Dear Clara,

The linewidth formula for your DFB laser treats the carrier density as one number $N$ for the whole cavity. This letter drops that assumption and lets the density respond point by point. For an antireflection-coated uniform grating with $\kappa L=2$ and an assumed linewidth enhancement factor $\alpha=4$, the linewidth then rises by 15.8 per cent on one threshold mode and falls by 12.7 per cent on its mirror partner.

\section*{The formula with one carrier number}

Fields vary as $e^{-i\omega t}$, so a positive imaginary part of a mode frequency means growth. Along the cavity, $0<z<L$, the field obeys
\begin{equation}
E_\omega''+U(z,\omega,N)\,E_\omega=f_\omega(z),\qquad U=k^2(\omega,N)+V(z),
\label{field}
\end{equation}
where $V$ is the fixed grating and $f_\omega$ the spontaneous-emission source. Let $Z_-$ and $Z_+$ solve the equation without source, with outgoing waves at the left and right end respectively. Their Wronskian $W=Z_-Z_+'-Z_-'Z_+$ does not depend on $z$, and the Green's function is $Z_-(z_<)Z_+(z_>)/W$, where $z_<$ and $z_>$ are the smaller and larger of the source and field positions. At threshold $W(\omega_0,N_0)=0$ with real $\omega_0$. The two solutions are then proportional, and I scale them to a common $Z$.

We need the change of $W$ when $U$ changes by $\delta U(z)$. I hold the end values of $Z_\pm$ and their slopes fixed. Combine the old $Z_-$ with the new right-hand solution $\tilde Z_+$ in $M=Z_-\tilde Z_+'-Z_-'\tilde Z_+$. Then $M'=-\delta U\,Z_-\tilde Z_+$, while $M(L)$ is the old Wronskian and $M(0)$ the new one. To first order at threshold,
\begin{equation}
\delta W=\int_0^L \delta U(z)\,Z^2(z)\,dz .
\label{dW}
\end{equation}
In particular $W_\omega\equiv\partial W/\partial\omega=2k\,(dk/d\omega)\int Z^2dz$. The weight is $Z^2$, not $|Z|^2$, and in an open cavity $Z^2$ is complex.

Near threshold write $E=a(t)Z(z)e^{-i\omega_0t}$ with slowly varying $a$. Expanding $W$ to first order and replacing $\omega-\omega_0$ by $i\,d/dt$ gives
\begin{equation}
\dot a=i\,\frac{\delta W}{W_\omega}\,a-\frac{i}{W_\omega}\int_0^L Zf\,dz ,
\label{amp}
\end{equation}
where $\delta W$ now stands for the part caused by carriers. The source is taken as white in time, uncorrelated between points, of uniform strength and without preferred phase. Let $A$ be $a$ rescaled so that $|A|^2=P$, the photon number, which is proportional to $|a|^2\int|Z|^2dz$. The noise $\Gamma$ in $\dot A$ then satisfies $\langle\Gamma^*(t)\Gamma(t')\rangle=R_{\rm sp}K\,\delta(t-t')$, with
\begin{equation}
K=\left|\frac{2k\,(dk/d\omega)\int|Z|^2dz}{W_\omega}\right|^2
=\left|\frac{\int|Z|^2dz}{\int Z^2dz}\right|^2 .
\label{K}
\end{equation}
Here $R_{\rm sp}$ is the spontaneous emission rate into the mode for $K=1$. One factor $\int|Z|^2dz$ comes from summing independent sources, the other from normalising to photon number.

Now comes the assumption. With one carrier number, $\delta W=(\partial W/\partial N)\,\Delta N$, and the complex frequency shift is
\begin{equation}
\Delta\omega=-\frac{\partial W/\partial N}{\partial W/\partial\omega}\,\Delta N
=\tfrac12 G\,(\alpha_{\rm eff}+i)\,\Delta N ,
\label{scalar}
\end{equation}
with $G>0$ the change of power growth rate per unit density. I take $dk/d\omega$ real, so there is no gain dispersion. Equation \eqref{dW} puts the same $\int Z^2dz$ into numerator and denominator, and $\alpha_{\rm eff}$ equals the material value $\alpha$, the ratio of real to imaginary part of $-\partial k/\partial N$.

Write $A=\sqrt P\,e^{i\theta}$ and $\Gamma/A=\xi_r+i\xi_i$, to first order in the noise. Then
\begin{equation}
\frac{\dot P}{2P}=\tfrac12G\,\Delta N+\xi_r,\qquad
\dot\theta=-\tfrac12\alpha\,G\,\Delta N+\xi_i .
\label{scalarpair}
\end{equation}
Over long times the power stays bounded, so the average of $\dot P/2P$ tends to zero and $\tfrac12G\Delta N$ averages to $-\xi_r$. Hence $\dot\theta=\alpha\xi_r+\xi_i$ at low frequency. Each quadrature has strength $R_{\rm sp}K/2P$, so the phase diffuses with $\langle\Delta\theta^2\rangle=Dt$ and $D=R_{\rm sp}K(1+\alpha^2)/2P$. The field correlation decays as $e^{-Dt/2}$, which is a Lorentzian of full width
\begin{equation}
\Delta\nu=\frac{D}{2\pi}=\frac{R_{\rm sp}K\,(1+\alpha_{\rm eff}^2)}{4\pi P},\qquad \alpha_{\rm eff}=\alpha .
\label{width}
\end{equation}

\section*{Letting the carriers respond locally}

The step to repair is the first equality in \eqref{scalar}. It needs a density change with the same value at every $z$. A power fluctuation, however, burns carriers where the light is.

Take the laser pumped uniformly along the cavity and just above threshold, where stimulated recombination is still weak beside the other recombination. The steady density is then uniform to leading order, and $Z$, $K$ and $R_{\rm sp}$ stay as before. The fluctuations $\delta N(z,t)$ obey
\begin{equation}
\frac{\partial\,\delta N}{\partial t}=-\frac{\delta N}{\tau}-r\,u(z)\,\delta P ,
\label{carrier}
\end{equation}
with a common lifetime $\tau$, a constant $r>0$, and $u(z)$ the intensity profile divided by its mean along the cavity. Two further premises are built in: diffusion removes the half-wavelength ripple of the density but moves no carriers along the cavity, and the carriers have no noise source of their own.

After initial transients the solution is $\delta N(z,t)=u(z)\,x(t)$, with $\dot x=-x/\tau-r\,\delta P$. Uniform carriers would obey the same equation for $x$, because the mean of $u$ is 1. What differs is the effect on the mode. Equation \eqref{dW} now gives
\begin{equation}
\Delta\omega=\tfrac12G\,(\alpha+i)\,c\,x,\qquad
c=\frac{\int_0^L Z^2u\,dz}{\int_0^L Z^2dz} .
\label{c}
\end{equation}

The whole correction sits in the complex number $c$. Its modulus rescales how strongly carriers act. Its phase mixes gain into frequency. With $c=c_r+ic_i$, equations \eqref{scalarpair} become
\begin{equation}
\frac{\dot P}{2P}=\tfrac12G\,(c_r+\alpha c_i)\,x+\xi_r,\qquad
\dot\theta=-\tfrac12G\,(\alpha c_r-c_i)\,x+\xi_i .
\label{localpair}
\end{equation}
For $c_r+\alpha c_i>0$ the power fluctuations are damped, and the long-time average fixes $x$ as before. The result is $\dot\theta=\tilde\alpha\,\xi_r+\xi_i$, with
\begin{equation}
\tilde\alpha=\frac{\alpha-t}{1+\alpha t},\qquad
\frac{1+\tilde\alpha^2}{1+\alpha^2}=\frac{1+t^2}{(1+\alpha t)^2},\qquad t=\frac{c_i}{c_r} .
\label{alphatilde}
\end{equation}
The modulus of $c$ has dropped out. To first order in $t$,
\begin{equation}
\tilde\alpha-\alpha\simeq-(1+\alpha^2)\,t,\qquad
\frac{\delta(\Delta\nu)}{\Delta\nu}\simeq-2\alpha t .
\label{first}
\end{equation}
This is the first correction. A phase angle enters the linewidth multiplied by $2\alpha$. If $Z$ has the same phase everywhere, as in a closed cavity with real $Z$, then $c$ is real and the correction vanishes for any intensity profile. It takes both an uneven intensity and a varying phase of $Z^2$.

\section*{Your grating}

For a uniform index grating with real coupling $\kappa$ and Bragg wavenumber $\beta_0$, set $V=4\beta_0\kappa\cos2\beta_0z$ and $Z=Re^{i\beta_0z}+Se^{-i\beta_0z}$. With slowly varying $R,S$ and $q=k-\beta_0$ small beside $\beta_0$,
\begin{equation}
R'=iqR+i\kappa S,\qquad S'=-iqS-i\kappa R .
\label{cmt}
\end{equation}
Antireflection coatings mean $R(0)=0$ and $S(L)=0$. Averaged over a half wavelength, $Z^2$ becomes $2RS$ and $|Z|^2$ becomes $|R|^2+|S|^2$.

Let $s^2=\kappa^2-q^2$ and $\sigma=sL$. The left-hand solution with $S(0)=1$ has $S(L)=\cosh\sigma-i(q/s)\sinh\sigma$, and up to a constant factor this is the Wronskian. Setting it to zero gives $qL=-i\sigma\coth\sigma$. Inserting that into $\kappa^2L^2=\sigma^2+q^2L^2$ leaves $\sinh\sigma=\pm i\sigma/\kappa L$. For the upper sign and $\sigma=a+ib$,
\begin{equation}
\kappa L\sinh a\cos b=-b,\qquad \kappa L\cosh a\sin b=a,\qquad qL=-\kappa L\cosh\sigma .
\label{threshold}
\end{equation}
The root with $a>0$ and $\pi/2<b<\pi$ is $a=1.19$, $b=2.80$. It lies on the high-frequency side of the Bragg condition, at ${\rm Re}\,qL=3.38$, and needs the field gain $-{\rm Im}\,qL=a\tanh a=0.985$. The next mode outward on that side needs 1.77.

The lower sign gives the mirror partner, with $q\to-q^*$ and $\sigma\to\sigma^*$. It has the same threshold gain. I assume that a weak selection, too weak to alter the profiles, lets one of the two lase alone.

At threshold the fields are
\begin{equation}
R=-\frac{\sinh sz}{\sinh\sigma},\qquad S=\frac{\sinh s(L-z)}{\sinh\sigma} .
\label{fields}
\end{equation}
With $y=2z/L-1$, running from $-1$ to $1$, the two profiles we need are
\begin{equation}
2RS\propto\cosh\sigma-\cosh\sigma y,\qquad
u=\frac{\cosh a\cosh ay-\cos b\cos by}{H},\qquad
H=\frac{\sinh2a}{2a}-\frac{\sin2b}{2b} .
\label{profiles}
\end{equation}
The intensity is 1.16 of its mean at the centre and 0.985 at the facets, with a minimum of 0.879 at $|y|=0.767$. The integrals are elementary. With $\Sigma(x)=\sinh x/x$,
\begin{equation}
c=\frac{H\cosh\sigma-M}{H\,(\cosh\sigma-i/\kappa L)},\qquad
K=\left|\frac{H}{\cosh\sigma-i/\kappa L}\right|^2 ,
\label{cK}
\end{equation}
\begin{equation}
M=\tfrac12\cosh a\,[\Sigma(2a+ib)+\Sigma(ib)]-\tfrac12\cos b\,[\Sigma(a+2ib)+\Sigma(a)] .
\label{M}
\end{equation}

For $\kappa L=2$ this gives $K=1.94$, $c_r=1.04$ and $c_i=-0.0184$, so $t=-0.0176$. The phase angle is less than a fiftieth of a radian. For $\alpha=4$, however, the first-order formula \eqref{first} already raises the linewidth by 14.1 per cent. The full expression \eqref{alphatilde} gives the following:

\begin{center}
\begin{tabular}{lcc}
mode & $\tilde\alpha$ & linewidth relative to \eqref{width}\\
\hline
high-frequency side & 4.32 & 1.16\\
low-frequency side & 3.72 & 0.873
\end{tabular}
\end{center}

The sign reverses between the rows because $\sigma\to\sigma^*$ leaves $u$ unchanged and turns $c$ into $c^*$. $K$ is the same for both.

Would a grating of different strength shift the two linewidths in the same directions? The plot shows each linewidth relative to \eqref{width} against $\kappa L$, with $\alpha=4$ held fixed. At the weak-coupling end the high-frequency mode is narrowed and its partner broadened; the two curves cross at 1, where the correction vanishes, before $\kappa L$ reaches your value of 2, and beyond the crossing the roles are exchanged.

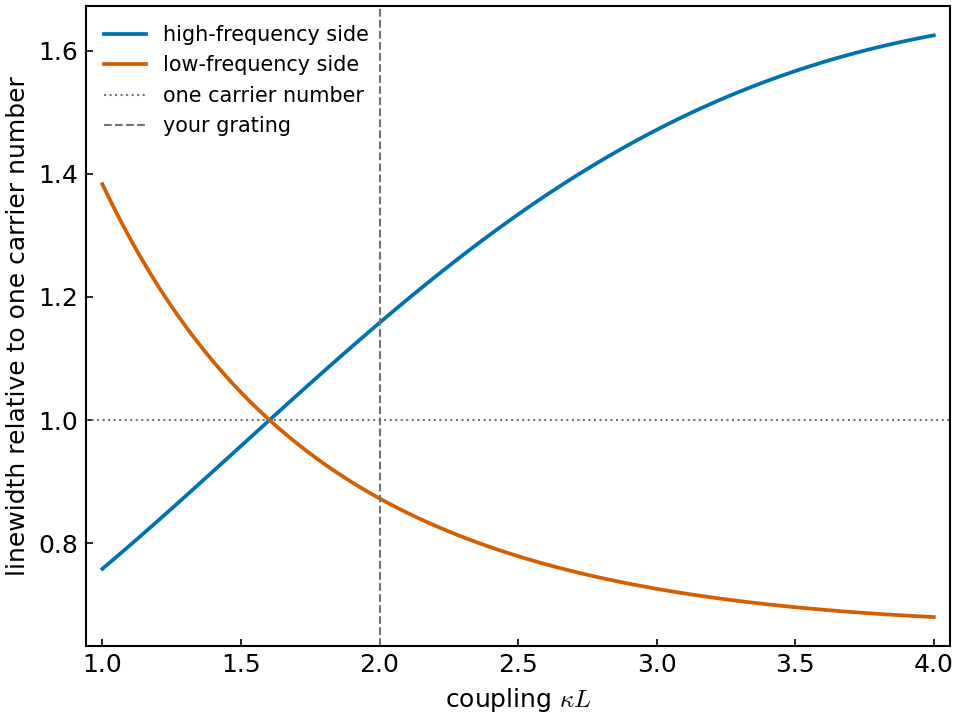

\section*{What it means for your measurement}

If you extract an enhancement factor from the linewidth with \eqref{width}, knowing $R_{\rm sp}$, $K$ and $P$, you obtain $\tilde\alpha$ and not $\alpha$. In this model the high-frequency mode would report 4.32 and the low-frequency mode 3.72, for a material value of 4.

The difference can also be put to use. Suppose you can make each mode lase alone, at equal photon number, with $R_{\rm sp}$ equal at the two frequencies. Let $\rho$ be the linewidth on the high-frequency side divided by that on the low-frequency side. All common factors cancel, and \eqref{alphatilde} with $\pm|t|$ gives
\begin{equation}
\sqrt\rho=\frac{1+\alpha|t|}{1-\alpha|t|},\qquad
\alpha=\frac{1}{|t|}\,\frac{\sqrt\rho-1}{\sqrt\rho+1} .
\label{ratio}
\end{equation}
For the parameters above $\rho=1.33$. With one carrier number for the whole cavity the formula predicts $\rho=1$, so this ratio tests the assumption directly.

The numbers hold under the premises stated on the way: uniform pumping, operation just above threshold, a common carrier lifetime, no transport along the cavity, no separate carrier noise and no gain dispersion. Within them, the repair to your formula is to keep $R_{\rm sp}$, $K$ and $P$ and to replace $\alpha_{\rm eff}$ by $\tilde\alpha$.

Yours,

Martin